## Two-hole localisation in the F KVV spectrum of SiF$_4$: a faulty criterion and its repair

### Model and conventions

A KVV Auger decay fills a 1s hole and leaves two holes in the valence shell. The model keeps two equivalent fluorine sites of SiF$_4$, labelled 1 and 2, with one filled valence orbital on each. The core hole sits on site 1. All other orbitals, exchange between the sites and pair hopping are left out.

With $h^\dagger_{i\sigma}$ creating a hole of spin $\sigma$ on site $i$, and $n_i=n_{i\uparrow}+n_{i\downarrow}$ counting holes, the Hamiltonian is

$$
H=\tau\sum_\sigma\left(h^\dagger_{1\sigma}h_{2\sigma}+h^\dagger_{2\sigma}h_{1\sigma}\right)+U_{11}\sum_{i} n_{i\uparrow}n_{i\downarrow}+U_{12}\,n_1n_2 .
$$

Energies count from twice the one-hole site energy. The relative sign of the two orbitals is chosen so that $\tau>0$, and $U_{11}\ge U_{12}$ is taken throughout. The numerical example uses the assumed parameters $U_{11}=$ 12 eV, $U_{12}=$ 5 eV and $\tau=$ 1 eV, so its results are those of the model.

The two-hole singlets are spanned by $|11\rangle$, $|22\rangle$ and

$$
|12\rangle=\frac{1}{\sqrt2}\left(h^\dagger_{1\uparrow}h^\dagger_{2\downarrow}+h^\dagger_{2\uparrow}h^\dagger_{1\downarrow}\right)|0\rangle ,
$$

where $|ii\rangle=h^\dagger_{i\uparrow}h^\dagger_{i\downarrow}|0\rangle$ and $|0\rangle$ has both orbitals filled with electrons. In this order

$$
H=\begin{pmatrix}U_{11}&0&\sqrt2\,\tau\\0&U_{11}&\sqrt2\,\tau\\\sqrt2\,\tau&\sqrt2\,\tau&U_{12}\end{pmatrix}.
$$

The decay is taken to create both holes in the orbital of site 1, with an amplitude independent of energy and no prior relaxation of the valence shell. The final state $|n\rangle$ then has the normalised intensity $w_n=|\langle 11|n\rangle|^2$. A higher two-hole energy means a lower kinetic energy of the Auger electron.

### An incorrect attempt

**This attempt is wrong, and so is its conclusion.**

The odd combination $(|11\rangle-|22\rangle)/\sqrt2$ does not couple to $|12\rangle$. It has energy $U_{11}$ and weight $w_0=1/2$. The even combination $|g\rangle=(|11\rangle+|22\rangle)/\sqrt2$ couples to $|12\rangle$ with matrix element $2\tau$. The secular equation $(E-U_{11})(E-U_{12})=4\tau^2$ gives

$$
E_\pm=\frac{U_{11}+U_{12}}{2}\pm\sqrt{\frac{(U_{11}-U_{12})^2}{4}+4\tau^2}.
$$

The even eigenstates are written as

$$
|+\rangle=\cos\theta\,|g\rangle+\sin\theta\,|12\rangle,\qquad |-\rangle=-\sin\theta\,|g\rangle+\cos\theta\,|12\rangle .
$$

Two holes on one site cost $U_{11}$, and hopping tries to separate them. The mixing is therefore set by the competition of these two energies:

$$
\tan2\theta=\frac{4\tau}{U_{11}}\qquad\text{(wrong)}.
$$

Since $w_+=\tfrac12\cos^2\theta$ and $w_-=\tfrac12\sin^2\theta$, this leads to

$$
w_\pm^{\text{wrong}}=\frac14\left(1\pm\frac{U_{11}}{\sqrt{U_{11}^2+16\tau^2}}\right).
$$

In the example $U_{11}/4\tau=$ 3.00, and the line at $E_-$ receives 1.28 percent of the intensity. The attempt concludes that the holes are localised on the core site whenever $U_{11}\gg4\tau$.

### The symptom

The weights add up to one, so normalisation reveals nothing. The intensity-weighted mean energy does. By completeness of the singlet eigenstates,

$$
\sum_n w_nE_n=\sum_n\langle11|n\rangle E_n\langle n|11\rangle=\langle11|H|11\rangle=U_{11}.
$$

The mean must lie at 12 eV. The attempt puts it at 12.2 eV, which is 0.162 eV too high.

A second check needs no numbers. For $U_{12}=U_{11}$ every singlet pair of holes has the same repulsion, so the interaction is a constant added to the hopping Hamiltonian. A constant shifts the spectrum and leaves the eigenvectors unchanged. The attempt nevertheless predicts stronger localisation as this constant grows.

### The faulty line

The energies solve the secular equation of $H$, and $w_0=1/2$ follows from symmetry. What remains is the line $\tan2\theta=4\tau/U_{11}$. It compares a doubly occupied site with two holes that do not repel each other. The state into which hopping takes the pair is $|12\rangle$, and its energy is $U_{12}$. The mismatch that hopping has to overcome is thus

$$
\Delta=U_{11}-U_{12}.
$$

### The mended derivation

The angle follows from the requirement that $H$ has no matrix element between its eigenstates:

$$
\langle-|H|+\rangle=2\tau\cos2\theta-\frac{\Delta}{2}\sin2\theta=0
\quad\Longrightarrow\quad
\tan2\theta=\frac{4\tau}{\Delta},
$$

with $0<2\theta\le\pi/2$, the upper end belonging to $\Delta=0$. Hence $\cos2\theta=\Delta/\sqrt{\Delta^2+16\tau^2}$, and the three singlets have

$$
E_0=U_{11},\quad w_0=\frac12;\qquad
E_\pm=\frac{U_{11}+U_{12}}2\pm\frac12\sqrt{\Delta^2+16\tau^2},\quad
w_\pm=\frac14\left(1\pm\frac{\Delta}{\sqrt{\Delta^2+16\tau^2}}\right).
$$

The localisation criterion is therefore $\Delta\gg4\tau$. Two limits show what it means.

- **$\Delta=0$.** The lines lie at $U_{11}-2\tau$, $U_{11}$ and $U_{11}+2\tau$ with intensities $1:2:1$. This is the pattern of two independent holes in delocalised orbitals, shifted by the common repulsion.
- **$\Delta\gg4\tau$.** To leading order in $\tau/\Delta$,

$$
E_+-U_{11}\simeq\frac{4\tau^2}{\Delta},\qquad w_-\simeq\frac{2\tau^2}{\Delta^2}.
$$

At fixed $\tau$ and growing $\Delta$, the lines at $E_0$ and $E_+$ merge at $U_{11}$ and together take up the whole intensity.

The variance of the spectrum about its mean is the squared coupling of $|11\rangle$ to $|12\rangle$:

$$
\sum_nw_n(E_n-U_{11})^2=2\tau^2 .
$$

It does not depend on either repulsion. In the localised limit it is carried by the lower line, whose weight falls as $\Delta^{-2}$ while its squared distance from $U_{11}$ grows as $\Delta^2$. Localisation thus concentrates the intensity without reducing the variance.

### Size of the error

For the assumed parameters $\Delta=$ 7.00 eV and $\Delta/4\tau=$ 1.75. The mismatch exceeds $4\tau$ by less than a factor of two, so the strong inequality $\Delta\gg4\tau$ is not satisfied.

| Singlet | Two-hole energy (eV) | Correct intensity (percent) | Faulty intensity (percent) |
|---|---:|---:|---:|
| $E_-$ | 4.47 | 3.29 | 1.28 |
| $E_0$ | 12 | 50.0 | 50.0 |
| $E_+$ | 12.5 | 46.7 | 48.7 |

The faulty criterion makes the line at $E_-$ too weak by a factor of 2.57. The missing 2.01 percent of the total intensity is assigned to the line at $E_+$, which explains why the mean energy came out too high. With the correct weights the mean returns to $U_{11}$.

The faulty weights are those of a system with $U_{12}=0$. In the model of the F KVV spectrum, the repulsion between holes on different fluorine sites offsets part of $U_{11}$, and the line from the state in which the holes are mainly on separate sites is stronger than the faulty criterion predicts.

The correct and the faulty intensity of the line at $E_-$ are compared as $U_{12}$ rises from zero to $U_{11}$, with $U_{11}=$ 12 eV and $\tau=$ 1 eV held fixed. They agree only at $U_{12}=0$. The correct intensity then climbs to 1/4 of the total at $U_{12}=U_{11}$, while the faulty one does not respond to $U_{12}$ at all.

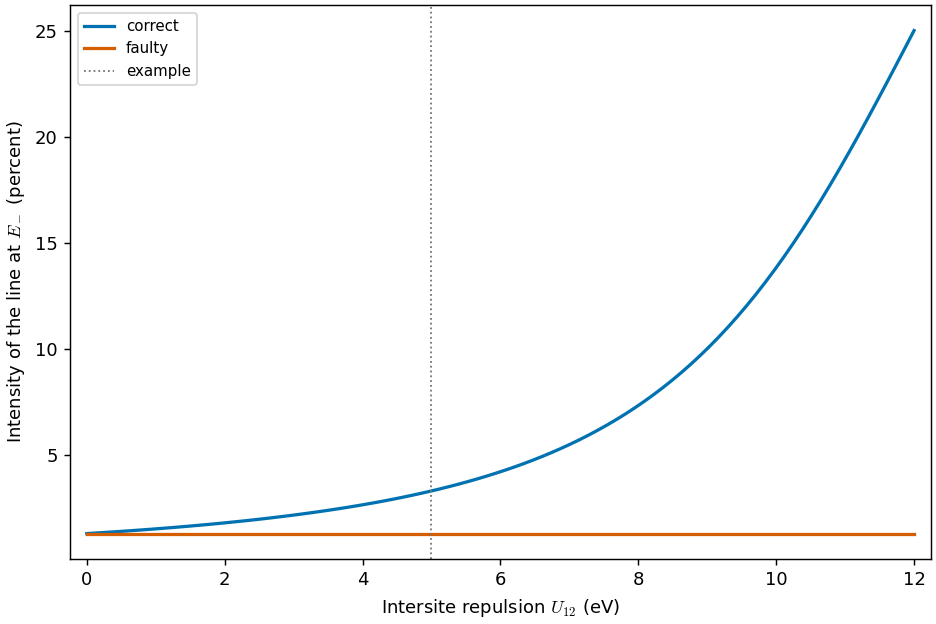

